# How the Li–Sokal bound responds in the ten-state Potts model

I want to know how the lower bound on Swendsen–Wang autocorrelation times moves when I change one thing at the first-order transition of the ten-state Potts model. I derive the bound and fix a baseline. Then I change in turn the temperature, the size, the number of states, the fraction of bonds redrawn and the observable.

## Conventions and the bound

Spins $\sigma_i\in\{1,\dots,q\}$ occupy a periodic $L\times L$ square lattice with $V=L^2$ sites and twice as many edges. An edge is *satisfied* if its two spins agree, and $S$ counts the satisfied edges. The energy is $-JS$ with $J>0$, so the weight is $e^{KS}$ with $K=J/k_BT$. The heat capacity per site, in units of $k_B$, is $C=K^2\,\mathrm{var}\,S/V$. I write $p=1-e^{-K}$ and $v=p/(1-p)=e^K-1$.

Each edge also carries a bond variable $n_{ij}\in\{0,1\}$, with joint weight

$$\mu(\sigma,n)\propto\prod_{\langle ij\rangle}\left[\delta_{n_{ij},0}+v\,\delta_{n_{ij},1}\,\delta_{\sigma_i,\sigma_j}\right].$$

Summing over the bonds returns $e^{KS}$. One Swendsen–Wang step colours each bond cluster uniformly at random, then redraws all bonds, occupying each satisfied edge with probability $p$. The chain $n_0\to\sigma_0\to n_1\to\sigma_1\to\cdots$ is taken to be stationary. For an observable $A$ with normalised autocorrelation $\rho_A(t)$, the integrated time is $\tau_A=\tfrac12+\sum_{t\ge1}\rho_A(t)$, in steps.

**The lag-one correlation.** Given the spins, the bond number $N=\sum n_{ij}$ is binomial with $S$ trials, so

$$\mathrm{var}\,N=p^2\,\mathrm{var}\,S+p(1-p)\langle S\rangle .$$

Given $\sigma_0$, the numbers $N_0$ and $N_1$ are independent draws from the same binomial law. Hence

$$\langle(N_1-N_0)^2\rangle=2p(1-p)\langle S\rangle. \tag{1}$$

The left side also equals $2[1-\rho_N(1)]\,\mathrm{var}\,N$, which gives

$$1-\rho_N(1)=\frac1{1+R},\qquad R=v\,\frac{\mathrm{var}\,S}{\langle S\rangle}=\frac{vC}{K^2\langle S\rangle/V}. \tag{2}$$

Since $\langle S\rangle/V\le2$, it follows that $1-\rho_N(1)\le (2/v)\,K^2/C$.

**Positivity.** The conditional expectations $\Pi_\sigma$ (given the spins) and $\Pi_n$ (given the bonds) are orthogonal projections in $L^2(\mu)$. On bond observables the transition operator is $P=\Pi_n\Pi_\sigma\Pi_n$. It is self-adjoint, and $(g,Pg)=\|\Pi_\sigma g\|^2$ puts its eigenvalues in $[0,1]$. For $0<p<1$ every bond configuration can reach the empty one and be reached from it, so the eigenvalue 1 is simple. Therefore $\rho_N(t)=\sum_k a_k\lambda_k^t$, with $0\le\lambda_k<1$ and nonnegative weights $a_k$ that sum to one.

Jensen's inequality now gives $\rho_N(t)\ge\rho_N(1)^t$. The largest eigenvalue below 1, $\lambda_{\max}$, is at least the weighted mean $\rho_N(1)$. Summing the geometric series and defining $\tau_{\exp}=-1/\ln\lambda_{\max}$, I obtain the Li–Sokal bounds

$$\tau_N\ge R+\tfrac12,\qquad \tau_{\exp}\ge\frac1{\ln(1+1/R)}>R. \tag{3}$$

Equations (1) to (3) hold on any finite graph. If $C\propto L^{\alpha/\nu}$ at fixed $K$ and either time grows as $L^z$, they require $z\ge\alpha/\nu$.

I call the right sides of (3) *floors*. The first is attained if and only if all the weight $a_k$ sits on a single eigenvalue. A change of $R$ thus fixes the change of $\rho_N(1)$ and of the floors, while a change of the times themselves needs a separate argument.

For the predictions I read $1+R$ as twice the variance of $N$ divided by its mean square step. Widening the distribution raises the floor, and lengthening the step lowers it.

## Baseline at the transition

For $q>4$, Baxter's solution of the infinite square lattice puts a first-order transition at $K_t=\ln(1+\sqrt q)$, where $v=\sqrt q$. The ordered and disordered values of $S/V$ are

$$s_{o,d}=1+\frac1{\sqrt q}\pm\frac\Delta2,\qquad \Delta=2\left(1+\frac1{\sqrt q}\right)\tanh\frac\theta2\,\prod_{k\ge1}\tanh^2k\theta, \tag{4}$$

with $2\cosh\theta=\sqrt q$. For $q=10$ this gives $K_t$ = 1.426, $s_o$ = 1.664, $s_d$ = 0.968 and $\Delta$ = 0.696.

I take as a premise that at $K_t$ the $q$ ordered phases and the disordered phase carry equal weight on the torus. As $L\to\infty$, the distribution of $S/V$ then concentrates on $s_o$ and $s_d$, with odds $q:1$.

A shift $K=K_t+y/V$ multiplies the weights by $e^{yS/V}$, a bounded continuous function of $S/V$. The limiting odds become $x=qe^{y\Delta}$, and the ordered weight is $w=x/(1+x)$. Then $\mathrm{var}\,S/V^2\to w(1-w)\Delta^2$ and $\langle S\rangle/V\to s_d+w\Delta$, so (2) gives

$$r(y)\equiv\lim_{L\to\infty}\frac RV=\sqrt q\,\frac{w(1-w)\Delta^2}{s_d+w\Delta}=\frac{\sqrt q\,\Delta^2}{s_o+s_d+xs_o+s_d/x}. \tag{5}$$

Here $C\propto L^2$. Both times therefore grow at least as $L^2$, and any power law they obey has $z\ge2$.

My baseline is $q=10$, $y=0$ and $L$ = 256, for which $r(0)$ = 0.0791 and $rV$ = 5180. In changes 1 to 3, a value of $R$ means this leading term $rV$, and a ratio means its limit as $L\to\infty$ with the scaled shifts $y$ held fixed.

## Change 1: shift the temperature

**Reasoning.** At $K_t$ the ordered phases hold a share $q/(q+1)$ of the weight, so the distribution is lopsided. Slight heating moves weight to the disordered side and raises $w(1-w)$ from $q/(q+1)^2$ towards $1/4$, a factor of 3.02. It also lowers $\langle S\rangle$, which shortens the step (1). I predict that heating by about $y=-\ln q/\Delta$ = −3.31 raises $R$ by somewhat more than this factor, and that cooling lowers $R$.

**Calculation.** The last denominator in (5) is smallest at $x_*=\sqrt{s_d/s_o}$, that is, at

$$y_*=-\frac1\Delta\ln\left(q\sqrt{s_o/s_d}\right).$$

Written about this point, (5) becomes

$$r(y)=\frac{\sqrt q\,\Delta^2}{s_o+s_d+2\sqrt{s_os_d}\,\cosh[\Delta(y-y_*)]},\qquad r(y_*)=\sqrt q\left(\sqrt{s_o}-\sqrt{s_d}\right)^2. \tag{6}$$

I find $y_*$ = −3.70. On the baseline lattice this is a relative rise in temperature of 3.96 × 10⁻⁵. It multiplies $R$ by 3.75, bringing it to 1.94 × 10⁴. The opposite shift, $y=-y_*$, multiplies $R$ by 0.0877. Both signs agree with the prediction.

Equation (6) is symmetric about $y_*$. Heating further therefore brings $R$ back to its baseline value at $y=2y_*$, and below it beyond that point.

## Change 2: double the side of the lattice

**Reasoning.** At $K_t$ the variance of $N$ grows as $V^2$ and its mean square step as $V$. Doubling $L$ should multiply $R$ by 4.

If I instead hold the temperature at the peak found for the smaller lattice, doubling $L$ also turns $y_*$ into $4y_*$. The odds fall to $x_*e^{3\Delta y_*}$, and the ordered peak is depleted. Then $w(1-w)$ drops from about $1/4$ to about these odds. Leaving aside the change in $\langle S\rangle/V$, I predict a factor $16x_*e^{3\Delta y_*}$ = 0.0054, which is a fall.

**Calculation.** At $K_t$, $y$ stays zero and $r$ is unchanged, so $R$ goes from 5180 to 2.07 × 10⁴. At the fixed higher temperature, (6) gives

$$\frac{R(2L)}{R(L)}\to\frac{4r(4y_*)}{r(y_*)}=\frac{4\left(\sqrt{s_o}+\sqrt{s_d}\right)^2}{s_o+s_d+2\sqrt{s_os_d}\,\cosh(3\Delta y_*)},$$

which equals 0.0072. The sign of the response to size thus depends on where the temperature is held. To stay on the peak and recover the factor 4, I must divide $K-K_t$ by 4 when I double $L$.

## Change 3: go from ten states to twenty

I move $K$ with $q$, so that the system stays at its transition.

**Reasoning.** Leaving aside the change in $\langle S\rangle/V$, I weigh three competing effects in (5). The factor $\sqrt q$ rises by $\sqrt2$. The distribution becomes more lopsided, and $w(1-w)=q/(q+1)^2$ changes by a factor of 0.549. The jump widens, which I estimate from the first two hyperbolic factors in (4). Their contribution to $\Delta^2$ is

$$\tanh^2\frac\theta2\,\tanh^4\theta=\frac{\sqrt q-2}{\sqrt q+2}\left(1-\frac4q\right)^2,$$

and it grows by a factor of 3.02. Multiplying the three factors, I predict a rise of $R$ by about 2.3.

The jump cannot exceed 2, whereas the lopsidedness keeps growing. I therefore expect the sign to reverse at larger $q$.

**Calculation.** Equations (4) to (6) give:

| $q$ | $\Delta$ | $r(0)$ | $r(y_*)$ |
|---|---|---|---|
| 10 | 0.696 | 0.0791 | 0.296 |
| 20 | 1.19 | 0.164 | 1.39 |
| 40 | 1.50 | 0.181 | 3.48 |
| 100 | 1.72 | 0.150 | 8.33 |

Going from ten to twenty states multiplies $R$ by 2.07. Between the last two rows $r(0)$ falls, as expected.

For $q\to\infty$, (4) gives $\Delta\to2$, $s_o\to2$ and $s_d\to0$. Hence $r(0)\sim2/\sqrt q$, while $r(y_*)\sim2\sqrt q$. The reversal at $K_t$ comes from the odds $q:1$, and the peak value, at which the odds have been retuned, rises down the whole table.

Retuning the odds means moving along $y$ in (5), so I plot $r(y)$ on a logarithmic scale for the four values of $q$ in the table. Each curve peaks on the hot side of the transition, $y<0$, and the peak grows taller and narrower with $q$. The line $K=K_t$ cuts the curves on their cold flanks, where the one for $q$ = 100 has already dropped below those for $q$ = 20 and 40.

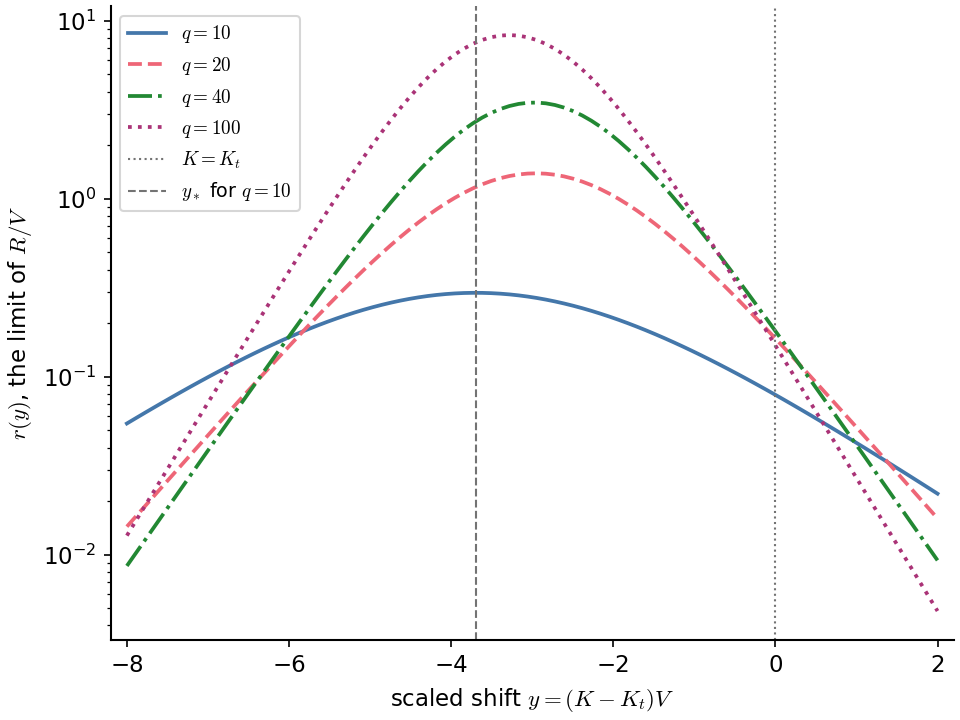

## Change 4: redraw a fraction of the bonds

After colouring the clusters, I now redraw each edge independently with probability $f$, where $0<f\le1$, and otherwise keep its bond variable. This update also preserves $\mu$.

**Reasoning.** The variance of $N$ is a static quantity and does not change. Given the spins, the edges make independent changes of zero mean, so the mean square step (1) is multiplied by $f$. I predict that $f=1/2$ halves $1-\rho_N(1)$ and about doubles the floor.

**Calculation.** Let $\Pi_e$ average over the bond on edge $e$ with everything else fixed. These projections commute, and their product is $\Pi_\sigma$. The new transition operator is

$$P_f=\Pi_nQ_f\Pi_n,\qquad Q_f=\prod_e\left[1-f+f\,\Pi_e\right].$$

The eigenvalues of $Q_f$ are $(1-f)^k$, where $k$ counts the projections that vanish on the eigenvector. So $P_f$ is self-adjoint and positive, and the Jensen argument applies again:

$$1-\rho_N^{(f)}(1)=\frac f{1+R},\qquad \tau_N^{(f)}\ge\frac{1+R}f-\frac12. \tag{7}$$

For $f=1/2$ the floor moves from $R+\tfrac12$ to $2R+\tfrac32$.

Here I can also bound the response of the time itself. The eigenspace with $k=0$ is the range of $\Pi_\sigma$, and on all the others $f\le1-(1-f)^k\le1$. On bond observables this gives

$$f(1-P)\le1-P_f\le1-P.$$

Let $g$ be $N-\langle N\rangle$ scaled to unit norm, so that $\tau_N+\tfrac12=(g,(1-P)^{-1}g)$. On functions of zero mean these operators are positive definite, and inversion reverses their order. Therefore

$$1\le\frac{\tau_N^{(f)}+\frac12}{\tau_N+\frac12}\le\frac1f. \tag{8}$$

Redrawing half of the bonds cannot shorten the integrated time, and it at most doubles $\tau_N+\tfrac12$.

## Change 5: measure the energy

I return to $f=1$ and record $S$ in place of $N$.

**Reasoning.** The bond number is $pS$ plus binomial noise that is drawn afresh at each step. This noise makes up a share $1/(1+R)$ of $\mathrm{var}\,N$. Removing it should lengthen the integrated time, by a relative amount of order $1/R$ at most.

**Calculation.** I condition $N_0$ on the spins that follow it and $N_{t+1}$ on the spins that precede it. The Markov property gives $\mathrm{cov}(N_0,N_{t+1})=p^2\,\mathrm{cov}(S_0,S_t)$ for $t\ge0$, so

$$\rho_S(t)=\frac{\rho_N(t+1)}{\rho_N(1)}.$$

Summing over $t\ge0$ and using (2) yields $\tau_S+\tfrac12=(\tau_N-\tfrac12)(1+1/R)$, or

$$\tau_S-\tau_N=\frac{\tau_N-\left(R+\frac12\right)}R. \tag{9}$$

The numerator is the excess of $\tau_N$ over its floor, which is nonnegative by (3). Thus $0\le(\tau_S-\tau_N)/\tau_N<1/R$, and the energy obeys the same floor as the bond number. With the baseline value of $R$, the upper limit on the relative change is 1.93 × 10⁻⁴.

## A check of the times on one plaquette

To test (3) and (7) to (9) against the times themselves, I take a ring of four edges with $q=10$ and $v=\sqrt{10}$. With $N$ bonds occupied there are $\max(4-N,1)$ clusters. Colouring them leaves $m=4-S$ edges unsatisfied with probability

$$\binom{4-N}{m}\,\frac{(q-1)^m+(q-1)(-1)^m}{q^{\max(4-N,1)}},$$

where the numerator counts the colourings of a ring of $m$ blocks with unlike neighbours. Each occupied edge is then emptied with probability $f(1-p)$, and each vacant satisfied edge is filled with probability $fp$. These probabilities depend on the configuration through $N$ and $S$ alone. So $N$ is a five-state Markov chain, whose times follow from inverting and diagonalising a $5\times5$ matrix.

The static averages give $R$ = 2.847, and the matrices give:

| Quantity | Floor | Value |
|---|---|---|
| $\tau_N$, $f=1$ | 3.347 | 3.736 |
| $\tau_{\exp}$, $f=1$ | 3.322 | 4.078 |
| $\tau_S$, $f=1$ | 3.347 | 3.872 |
| $\tau_N^{(f)}$, $f=1/2$ | 7.193 | 7.699 |

Every value lies above its floor. The ratio in (8) is 1.936, between 1 and 2. The difference $\tau_S-\tau_N$ is 0.137, equal to the excess of $\tau_N$ over its floor divided by $R$, as (9) requires.